# Temperature dependence of fluorine-atom selectivity

In the model below, the selectivity of two materials etched by the same fluorine atoms is set, at a given temperature, by two quantities: a ratio of prefactors and a difference of activation energies. The radical density cancels. The derivation starts from the arrival of atoms at a surface, builds the etch rate, and then follows the ratio of two rates as the temperature changes.

## 1. Premises and conventions

Material 1 is the one to be removed, here silicon. Material 2 is the one to be kept, here thermal SiO2. The index $i$ stands for either.

1. **Arrival.** The F atoms reaching both surfaces have the velocity distribution of the inward-moving half of a Maxwell gas with density $n_F$ and temperature $T$. This defines $n_F$, and it is the same at both surfaces.
2. **Temperature.** Gas and surfaces share the temperature $T$. Section 6 drops this premise.
3. **Reaction probability.** Of the F atoms that strike material $i$, a fraction $\varepsilon_i$ ends up in the volatile etch product. It does not depend on $n_F$, and it follows the Arrhenius form
$$\varepsilon_i(T)=\varepsilon_{0,i}\,e^{-E_i/(kT)},$$
with $\varepsilon_{0,i}$ and $E_i$ independent of temperature. Here $k$ is Boltzmann's constant and $E_i$ is an energy per atom.
4. **Stoichiometry.** Removing one formula unit of material $i$ takes $\nu_i$ fluorine atoms. The net reactions are taken as
$$\mathrm{Si}+4\,\mathrm{F}\rightarrow\mathrm{SiF_4},\qquad \mathrm{SiO_2}+4\,\mathrm{F}\rightarrow\mathrm{SiF_4}+\mathrm{O_2},$$
so $\nu_1=\nu_2=4$.
5. **No other removal.** Ions, other radicals and redeposition do not contribute.

The etch rate $R_i$ is the thickness removed per unit time. The selectivity is the ratio of thickness rates,
$$S=\frac{R_1}{R_2}.$$
A large $S$ means that much silicon is removed for little oxide.

## 2. The flux of fluorine atoms

Let $z$ point towards the surface and let $m$ be the mass of an F atom. The Maxwell distribution is a product of three one-dimensional distributions. Those for the two velocity components parallel to the surface each integrate to 1. An atom with normal velocity $v>0$ contributes $v$ to the flux, so the number of atoms arriving per unit area and time is
$$\Gamma=n_F\sqrt{\frac{m}{2\pi kT}}\int_0^\infty v\,e^{-mv^2/(2kT)}\,dv .$$

Substitute $w=mv^2/(2kT)$, for which $v\,dv=(kT/m)\,dw$. The integral becomes
$$\frac{kT}{m}\int_0^\infty e^{-w}\,dw=\frac{kT}{m}.$$
Therefore
$$\Gamma=n_F\sqrt{\frac{m}{2\pi kT}}\;\frac{kT}{m}=n_F\sqrt{\frac{kT}{2\pi m}} .$$

This is the origin of the factor $\sqrt T$ in the rate law: at fixed density, warmer atoms arrive more often because they move faster.

## 3. From flux to etch rate

Consider an area $dA$ of material $i$ during a time $dt$.

- The number of F atoms that enter the etch product is $\varepsilon_i\Gamma\,dA\,dt$.
- They remove $\varepsilon_i\Gamma\,dA\,dt/\nu_i$ formula units.
- If the solid contains $N_i$ formula units per unit volume, the removed volume is $\varepsilon_i\Gamma\,dA\,dt/(\nu_iN_i)$.

Division by $dA\,dt$ gives the thickness rate,
$$R_i=\frac{\varepsilon_i\,\Gamma}{\nu_i N_i}.$$

Insert the flux and the reaction probability:
$$R_i=a_i\,n_F\sqrt T\,e^{-E_i/(kT)},\qquad a_i=\frac{\varepsilon_{0,i}}{\nu_iN_i}\sqrt{\frac{k}{2\pi m}} .$$

The coefficient $a_i$ depends neither on temperature nor on radical density.

## 4. The selectivity

Divide the two rates. The factors $n_F$ and $\sqrt T$ are common to both and cancel:
$$S(T)=\frac{a_1}{a_2}\,e^{(E_2-E_1)/(kT)} .$$

With the abbreviations
$$A=\frac{a_1}{a_2}=\frac{\varepsilon_{0,1}\,\nu_2N_2}{\varepsilon_{0,2}\,\nu_1N_1},\qquad \Delta E=E_2-E_1,$$
the result reads
$$S(T)=A\,e^{\Delta E/(kT)} .$$

The mass of the F atom has cancelled as well. For silicon and its oxide the two stoichiometric numbers are equal, which leaves $A=\varepsilon_{0,1}N_2/(\varepsilon_{0,2}N_1)$.

### What the cancellation of density requires

Two of the premises behind the cancellation are relaxed here, one at a time, to show their role.

**Equal local density.** If the densities at the two surfaces are $n_1$ and $n_2$, the ratio of rates becomes
$$\frac{R_1}{R_2}=\frac{n_1}{n_2}\,S(T).$$
Scaling both densities by a common factor changes nothing. A density difference between, say, the top and the bottom of a trench multiplies the selectivity by $n_1/n_2$.

**Equal reaction order.** Suppose the reaction probabilities varied with density as $n_F^{q_i}$. Then $R_i\propto n_F^{1+q_i}$ and $S\propto n_F^{q_1-q_2}$. The selectivity is independent of density if and only if $q_1=q_2$. Premise 3 sets both exponents to zero.

### A density that drifts during the step

Let $n_F(t)$ vary in time while $T$ stays constant. The thickness removed from material $i$ in a given interval is
$$D_i=\int R_i\,dt=a_i\sqrt T\,e^{-E_i/(kT)}\int n_F(t)\,dt .$$
The integral, which may be called the fluorine dose, is the same for both materials. Hence $D_1/D_2=S(T)$. A drift of the radical source changes both depths but leaves their ratio unchanged.

## 5. The effect of temperature

Take the logarithm, $\ln S=\ln A+\Delta E/(kT)$, and differentiate:
$$\frac{d\ln S}{dT}=-\frac{\Delta E}{kT^2} .$$

The sign is that of $-\Delta E$ at every temperature, which gives three cases:

- $E_1<E_2$: the selectivity rises on cooling.
- $E_1=E_2$: the selectivity does not depend on temperature.
- $E_1>E_2$: the selectivity falls on cooling.

Cooling therefore helps when the material to be removed has the lower barrier. Cooling lowers both reaction probabilities if both barriers are positive, but it lowers the one with the higher barrier by the larger factor.

A lower barrier does not by itself guarantee $S>1$. If $\Delta E>0$ but $A<1$, the selectivity equals 1 at
$$T_\times=\frac{\Delta E}{k\ln(1/A)},$$
and silicon etches faster than the oxide below this temperature. If $\Delta E>0$ and $A\ge1$, then $S>1$ at every finite temperature.

### Two temperatures

The prefactor ratio drops out when selectivities at a cold temperature $T_c$ and a warm temperature $T_h$ are compared:
$$\frac{S(T_c)}{S(T_h)}=\exp\!\left[\frac{\Delta E}{k}\left(\frac1{T_c}-\frac1{T_h}\right)\right].$$
Solving for the barrier difference gives
$$\Delta E=\frac{k\,\ln[S(T_c)/S(T_h)]}{1/T_c-1/T_h} .$$
Two selectivity measurements thus determine $\Delta E$ without knowledge of the radical density in either run. Either selectivity then gives $A$.

### Slopes of Arrhenius plots

The slope of a single rate contains a contribution from the flux. Set $u=1/(kT)$. At fixed $n_F$,
$$\ln R_i=\text{const}-\tfrac12\ln u-E_iu,$$
and so
$$-\frac{d\ln R_i}{du}=E_i+\frac{1}{2u}=E_i+\frac{kT}{2}.$$
The apparent activation energy of each rate exceeds $E_i$ by $kT/2$. In the selectivity the two extra terms subtract to zero, so a plot of $\ln S$ against $1/(kT)$ is a straight line with slope $\Delta E$.

### Temperature for a required selectivity

For $\Delta E>0$ and a required value $S^*>A$, solving $S(T^*)=S^*$ gives
$$T^*=\frac{\Delta E}{k\,\ln(S^*/A)} .$$
Since $S$ falls with rising temperature in this case, every temperature at or below $T^*$ meets the requirement.

## 6. Gas and surfaces at different temperatures

Let the gas have temperature $T_g$ and both surfaces the temperature $T_s$. The flux contains $T_g$. If the barriers are overcome by the thermal energy of the surface, the reaction probabilities contain $T_s$:
$$R_i=a_i\,n_F\sqrt{T_g}\,e^{-E_i/(kT_s)} .$$
The factor $\sqrt{T_g}$ is common to both rates, so
$$S=A\,e^{\Delta E/(kT_s)} .$$
Under this premise the temperature to control is that of the wafer surface. A change of gas temperature alone alters both rates by the same factor.

## 7. The price in etch rate

Return to a common temperature $T$. At fixed radical density,
$$\frac{d\ln R_1}{dT}=\frac{1}{2T}+\frac{E_1}{kT^2},$$
which is positive for $E_1\ge0$. Cooling slows the removal of silicon.

If the partial pressure $p_F=n_FkT$ is held fixed instead, $n_F\propto1/T$ subtracts $1/T$ from this derivative:
$$\left.\frac{d\ln R_1}{dT}\right|_{p_F}=\frac{E_1}{kT^2}-\frac1{2T}.$$
Cooling then slows the etch when $E_1>kT/2$. The selectivity is the same function of temperature in both cases, because it does not contain the density.

The trade between rate and selectivity can be written without the exponential of temperature. For $\Delta E\neq0$, the selectivity law gives $e^{1/(kT)}=(S/A)^{1/\Delta E}$, where energies are expressed in a common unit. Raising this to the power $-E_1$ yields
$$e^{-E_1/(kT)}=\left(\frac SA\right)^{-E_1/\Delta E}.$$
At fixed density, two temperatures are therefore related by
$$\frac{R_1(T_c)}{R_1(T_h)}=\sqrt{\frac{T_c}{T_h}}\left[\frac{S(T_c)}{S(T_h)}\right]^{-E_1/\Delta E}.$$
The exponent $E_1/\Delta E$ measures the price. For $\Delta E>0$, a small barrier for silicon and a large barrier difference make a gain in selectivity cheap in rate.

### Oxide loss during overetch

Let a uniform silicon film of thickness $d$ lie on the oxide. After the film has cleared, the etch continues with an additional fluorine dose equal to a fraction $x$ of the clearing dose. That additional dose would remove a thickness $xd$ of silicon. By the definition of $S$ it removes
$$\ell=\frac{xd}{S}$$
of oxide. At constant density the total time is $(1+x)d/R_1$. With $E_1<E_2$ and $E_1\ge0$, cooling at fixed density reduces the loss and lengthens the step.

## 8. Illustration: silicon over thermal SiO2

The following numbers describe a model silicon film on a model thermal oxide. The barriers, reaction prefactors and formula-unit densities are assumed, so the resulting rates and selectivities belong to the model:

| Assumed parameter | Silicon | Oxide |
|---|---|---|
| Barrier $E_i$ (eV) | 0.10 | 0.16 |
| Reaction prefactor $\varepsilon_{0,i}$ | 0.1 | 0.01 |
| Formula units $N_i$ (cm⁻³) | 5 × 10²² | 2 × 10²² |

The process conditions are a temperature of 300 K and an F density of 10¹⁴ cm⁻³. The atomic mass of fluorine is entered as 19 amu.

**Selectivity.** The prefactor ratio is $A=$ 4, and the barrier difference is $\Delta E=$ 0.0600 eV. With $kT=$ 0.0259 eV, the exponential factor is 10.2. Their product is
$$S=A\,e^{\Delta E/(kT)},$$
which evaluates to **40.7** at 300 K.

**Rates.** The flux is 1.45 × 10¹⁸ cm⁻² s⁻¹. The reaction probability on silicon is 0.00209, and that on the oxide is 2.05 × 10⁻⁵. The rates are 0.151 nm/s for silicon and 0.00371 nm/s for the oxide. Doubling the F density doubles both and leaves $S$ unchanged.

**Cooling.** Near 300 K, the selectivity changes by 0.774 % per kelvin, rising as the temperature falls. The table compares this condition with 250 K at the same F density. The silicon film is 20 nm thick, and the overetch fraction is $x=$ 0.5.

| Quantity | 300 K | 250 K |
|---|---|---|
| Selectivity $S$ | 40.7 | 64.8 |
| Silicon rate (nm/s) | 0.151 | 0.0636 |
| Total etch time (s) | 199 | 472 |
| Oxide loss (nm) | 0.245 | 0.154 |

Cooling multiplies the selectivity by 1.59 and the silicon rate by 0.421. The exponent that links the two changes is $E_1/\Delta E=$ 1.67.

The temperature $T_c$ is varied in the plot at a fixed F density of 10¹⁴ cm⁻³, with the selectivity and the silicon rate each divided by its value at 300 K. On cooling, the selectivity climbs ever more steeply while the silicon rate falls towards zero.

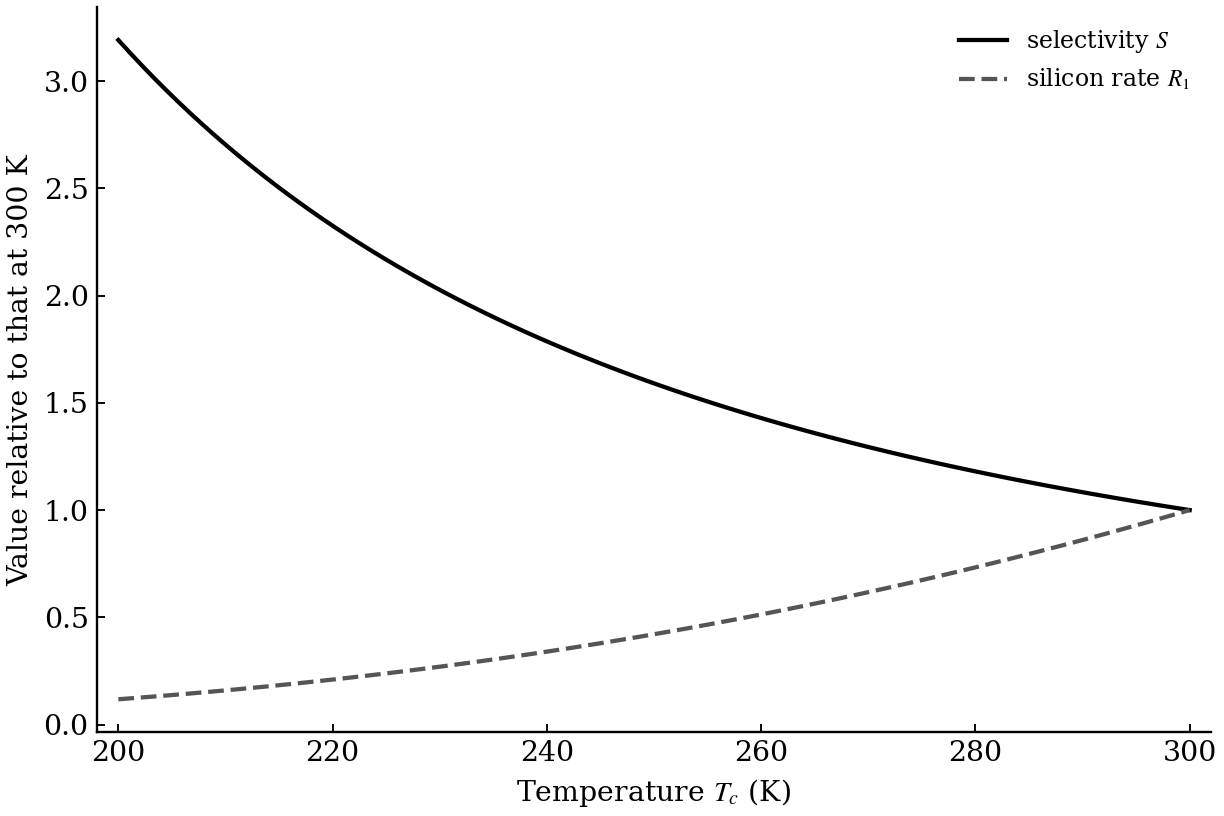

If the process requires a selectivity of 60, the formula for $T^*$ gives 257 K. In this model, a wafer at or below that temperature meets the requirement at any F density that is equal at the two surfaces.